# The ideal associated solution with a 1:1 complex

**Student:** If a liquid mixes ideally, its activity coefficients equal one. How can a model built on ideal mixing give a negative deviation from Raoult's law?

**Lecturer:** By counting in two ways. The *components* A and B are what we weigh in, with amounts $n_A$ and $n_B$. The *species* are the particles that mix. There are three premises.

1. The system is a single liquid phase at fixed temperature $T$ and pressure $p$. It consists of monomers of A (index 1), monomers of B (index 2) and complexes AB (index 3), with amounts $m_1$, $m_2$, $m_3$.
2. The reaction $\mathrm{A}+\mathrm{B}\rightleftharpoons\mathrm{AB}$ is at equilibrium: $m_3$ minimises the Gibbs energy $G$ at fixed $n_A$ and $n_B$.
3. The three species mix ideally:

$$G=\sum_{i=1}^{3} m_i\left(\mu_i^\circ+RT\ln y_i\right),\qquad y_i=\frac{m_i}{M},\qquad M=m_1+m_2+m_3. \tag{1}$$

Here $R$ is the gas constant, and the standard potentials $\mu_i^\circ$ are finite and depend on $T$ and $p$ but not on composition. They define the association constant

$$K=\exp\left(-\frac{\Delta g^\circ}{RT}\right),\qquad \Delta g^\circ=\mu_3^\circ-\mu_1^\circ-\mu_2^\circ. \tag{2}$$

**Student:** To define an activity coefficient, you must name a reference state and a composition variable.

**Lecturer:** The composition is the component mole fraction $x=n_B/(n_A+n_B)$. The references are the pure liquid components at the same $T$ and $p$, with chemical potentials $\mu_A^*$ and $\mu_B^*$. Activities and activity coefficients are defined by

$$\mu_A=\mu_A^*+RT\ln a_A,\quad \mu_B=\mu_B^*+RT\ln a_B,\quad \gamma_A=\frac{a_A}{1-x},\quad \gamma_B=\frac{a_B}{x}. \tag{3}$$

Pure A can form no complex, so there $y_1=1$ and (1) gives $\mu_A^*=\mu_1^\circ$. Likewise $\mu_B^*=\mu_2^\circ$.

## Components and monomers

**Student:** Some A atoms are free and some are bound. Shouldn't $\mu_A$ be a weighted average over the two kinds?

**Lecturer:** Compute it from its definition, $\mu_A=(\partial G/\partial n_A)_{T,p,n_B}$. Conservation of atoms gives

$$m_1=n_A-m_3,\qquad m_2=n_B-m_3.$$

Write $\mu_i=\partial G/\partial m_i$ for the species potentials. At fixed $T$ and $p$,

$$dG=\sum_i\mu_i\,dm_i=\mu_1\,dn_A+\mu_2\,dn_B+(\mu_3-\mu_1-\mu_2)\,dm_3. \tag{4}$$

**Student:** And when I add A, the amount of complex changes. You cannot hold $m_3$ fixed.

**Lecturer:** I don't need to. At a minimum inside the allowed range of $m_3$, the coefficient of $dm_3$ vanishes:

$$\mu_3=\mu_1+\mu_2. \tag{5}$$

The last term of (4) then drops out, however $m_3$ responds, and what remains is

$$\mu_A=\mu_1,\qquad \mu_B=\mu_2. \tag{6}$$

The chemical potential of each component equals that of its monomer. This step used conservation and equilibrium, and made no use of ideal mixing. As for your average, a bound A atom carries the potential $\mu_3-\mu_2$, which by (5) equals $\mu_1$. You would be averaging two equal numbers.

**Student:** You assumed that the minimum lies inside the range. With strong binding, why shouldn't the reaction run until one monomer is used up?

**Lecturer:** Premise 3 prevents it. Take $0<x<1$ and let $\xi=m_3/(n_A+n_B)$. Per mole of components, the species amounts are $1-x-\xi$, $x-\xi$ and $\xi$. Their sum is $1-\xi$, and $\xi$ can range from 0 to $\min(x,1-x)$. Subtracting the Gibbs energy of the unmixed liquids from (1) leaves, per mole of components,

$$\begin{aligned}\frac{g_{\rm mix}}{RT}={}&-\xi\ln K+(1-x-\xi)\ln(1-x-\xi)+(x-\xi)\ln(x-\xi)\\&+\xi\ln\xi-(1-\xi)\ln(1-\xi).\end{aligned} \tag{7}$$

Differentiate at fixed $x$:

$$\frac{\partial}{\partial\xi}\frac{g_{\rm mix}}{RT}=\ln\frac{\xi(1-\xi)}{K(1-x-\xi)(x-\xi)}, \tag{8}$$

$$\frac{\partial^2}{\partial\xi^2}\frac{g_{\rm mix}}{RT}=\frac1\xi+\frac1{x-\xi}+\frac1{1-x-\xi}-\frac1{1-\xi}.$$

For any finite positive $K$, the slope (8) tends to $-\infty$ at the lower end of the range and to $+\infty$ at the upper end. The second derivative is positive, because its third term exceeds the fourth in magnitude. So there is one minimum, and it lies inside.

## The relation between the activities

**Student:** Then I need the species potentials. Each $y_j$ in (1) depends on every $m_i$ through $M$. Doesn't that produce extra terms?

**Lecturer:** They cancel:

$$\frac{\partial}{\partial m_i}\sum_j m_j\ln\frac{m_j}{M}=\ln y_i+1-\sum_j\frac{m_j}{M}=\ln y_i.$$

Hence $\mu_i=\mu_i^\circ+RT\ln y_i$. Put this into (6) and compare with (3), using $\mu_A^*=\mu_1^\circ$ and $\mu_B^*=\mu_2^\circ$:

$$a_A=y_1,\qquad a_B=y_2. \tag{9}$$

Put it into (5) and use (2), and you have the law of mass action, $y_3=Ky_1y_2$. The three species fractions sum to one, so

$$\boxed{a_A+a_B+K\,a_Aa_B=1.} \tag{10}$$

**Student:** That is one equation for two activities, and the composition I weighed in has disappeared.

**Lecturer:** It returns through $\xi$. Setting (8) to zero gives

$$\xi(1-\xi)=K(1-x-\xi)(x-\xi)=K\left[x(1-x)-\xi(1-\xi)\right].$$

Collect the terms in $\xi(1-\xi)$:

$$\xi(1-\xi)=\kappa\,x(1-x),\qquad \kappa=\frac{K}{1+K}. \tag{11}$$

Since $\kappa<1$ and $4x(1-x)\le1$, this quadratic has two real roots, one on each side of 1/2. The upper root exceeds $\min(x,1-x)$ and would make a monomer amount negative. The lower root, with (9), gives

$$\xi=\frac{1-\sqrt{1-4\kappa x(1-x)}}{2},\qquad a_A=\frac{1-x-\xi}{1-\xi},\qquad a_B=\frac{x-\xi}{1-\xi}. \tag{12}$$

Replacing $x$ by $1-x$ leaves $\xi$ unchanged and exchanges the two activities.

**Student:** Association removes monomers, but it also reduces the total number of particles. Couldn't the second effect win and raise an activity?

**Lecturer:** Divide the activities in (12) by the component fractions and subtract from one:

$$1-\gamma_A=\frac{x\,\xi}{(1-x)(1-\xi)},\qquad 1-\gamma_B=\frac{(1-x)\,\xi}{x(1-\xi)}. \tag{13}$$

Both are positive for $0<x<1$. Both components therefore deviate negatively from Raoult's law at every such composition, which answers your first question.

## Infinite dilution and the equimolar liquid

**Student:** At infinite dilution the complexes should fall apart. Then $\gamma_B$ ought to return to one.

**Lecturer:** Diluting B in A surrounds it with its reaction partner. By (11), the bound fraction of B is

$$\frac{\xi}{x}=\kappa\,\frac{1-x}{1-\xi}.$$

As $x\to0$, also $\xi\to0$, and this fraction tends to $\kappa$. From (12), $\gamma_B=(1-\xi/x)/(1-\xi)$, which tends to $1-\kappa$. The same holds for A as $x\to1$, by symmetry:

$$\boxed{\gamma_A^\infty=\gamma_B^\infty=\gamma^\infty=\frac{1}{1+K}.} \tag{14}$$

This is Henry's law, $a_B\simeq x/(1+K)$, and its coefficient is the fraction of the solute that stays free. For the solvent, (13) gives $1-\gamma_A\simeq\kappa x^2$, so it obeys Raoult's law to first order in $x$.

**Student:** Then for large $K$ I would expect the activities at $x=1/2$ to fall as $1/K$ too.

**Lecturer:** Solve for them. At $x=1/2$ symmetry gives $a_A=a_B=a$, and (10) becomes $Ka^2+2a-1=0$. The positive root is

$$\boxed{a=\frac{\sqrt{1+K}-1}{K}=\frac{1}{1+\sqrt{1+K}}.} \tag{15}$$

The second form follows on multiplying numerator and denominator by $\sqrt{1+K}+1$. It tends to the ideal value 1/2 as $K\to0$, and it falls as $K^{-1/2}$ for large $K$. In that limit $y_3=Ka^2$ tends to one with both monomers scarce, so they share the factor $1/K$ equally. At infinite dilution the solvent has activity one, and the solute bears the whole factor. The amount of complex at $x=1/2$ follows from (12):

$$\xi_{1/2}=\frac12\left(1-\frac1{\sqrt{1+K}}\right). \tag{16}$$

**Student:** With $K$ adjustable, can't you match any negative deviation?

**Lecturer:** One activity fixes $K$, and the others then follow. Eliminating $K$ between (14) and (15) gives

$$a=\frac{\sqrt{\gamma^\infty}}{1+\sqrt{\gamma^\infty}}. \tag{17}$$

A liquid that violates (17), or whose two limiting activity coefficients differ, violates at least one of the three premises.

## The heat of mixing

**Student:** Ideal mixing releases no heat. Is the whole effect entropic?

**Lecturer:** The reaction contributes an enthalpy. First, $G$ is homogeneous of degree one in $n_A$ and $n_B$, so Euler's theorem gives $G=n_A\mu_A+n_B\mu_B$. With (3),

$$g_{\rm mix}=RT\left[(1-x)\ln a_A+x\ln a_B\right], \tag{18}$$

which equals $RT\ln a$ at $x=1/2$. Next write $\Delta g^\circ=\Delta h^\circ-T\Delta s^\circ$, with the standard enthalpy and entropy of association per mole of complex. The Gibbs–Helmholtz relation applied to (2) gives $\partial\ln K/\partial T=\Delta h^\circ/(RT^2)$ at fixed $p$.

Now apply that relation to (7). Temperature enters through $K$ and through $\xi$, but the change of $\xi$ contributes nothing, because (8) vanishes at equilibrium. The enthalpy of mixing per mole of components is therefore

$$h_{\rm mix}=-RT^2\,\frac{\partial}{\partial T}\left(\frac{g_{\rm mix}}{RT}\right)_{p,x}=RT^2\,\xi\,\frac{\partial\ln K}{\partial T}=\xi\,\Delta h^\circ. \tag{19}$$

## A model Ni–Al melt

**Student:** How strong does the deviation become with numbers in it?

**Lecturer:** Take a model melt with A = Ni and B = Al, treated as a single liquid at 2000 K. Assume $\Delta h^\circ$ = −100 kJ/mol and $\Delta s^\circ$ = −10 J/(mol K) for the complex NiAl. Both are assumed parameters, so the results belong to the model and are not data for the real alloy.

Then $\Delta g^\circ$ = −80 kJ/mol, and (2) gives $K$ = 123. By (14), either metal dissolved at infinite dilution in the other has $\gamma^\infty$ = 0.00807. Equation (12) gives the following values, with $x$ the mole fraction of Al.

| $x$ | $\xi$ | $a_{\rm Ni}$ | $a_{\rm Al}$ | $\gamma_{\rm Al}$ |
|---|---|---|---|---|
| 0.1 | 0.0991 | 0.889 | 0.00101 | 0.0101 |
| 0.3 | 0.296 | 0.574 | 0.00596 | 0.0199 |
| 0.5 | 0.455 | 0.0825 | 0.0825 | 0.165 |
| 0.7 | 0.296 | 0.00596 | 0.574 | 0.820 |
| 0.9 | 0.0991 | 0.00101 | 0.889 | 0.988 |

At $x=1/2$, equations (18) and (19) give $g_{\rm mix}$ = −41.5 kJ/mol and $h_{\rm mix}$ = −45.5 kJ/mol, both per mole of atoms. By (16), a fraction $2\xi_{1/2}$ = 0.910 of the atoms is bound, and the complexes make up $y_3$ = 0.835 of the particles. The remaining particles are free Ni and free Al in equal numbers. Each metal therefore has the activity (15), $a$ = 0.0825, where Raoult's law would give 1/2.

Each activity stays small while its metal is the minority component, mostly bound in complexes, and climbs steeply once that metal is in excess. The plot shows $a_{\rm Ni}$ and $a_{\rm Al}$ from (12) against $x$ for the model melt at 2000 K, where $K$ = 123. Both curves lie below the straight lines of Raoult's law for all $0<x<1$, and they are mirror images that cross at $x=1/2$, at the value (15).

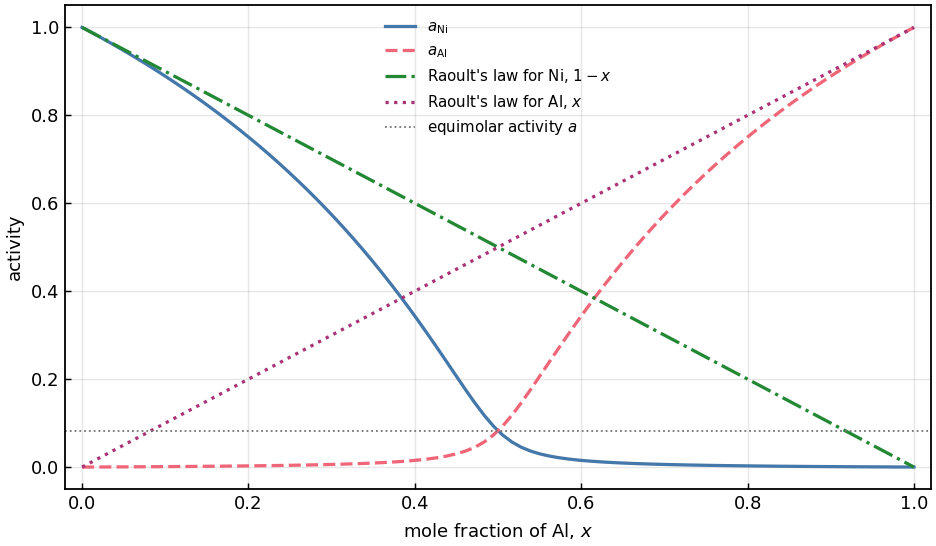

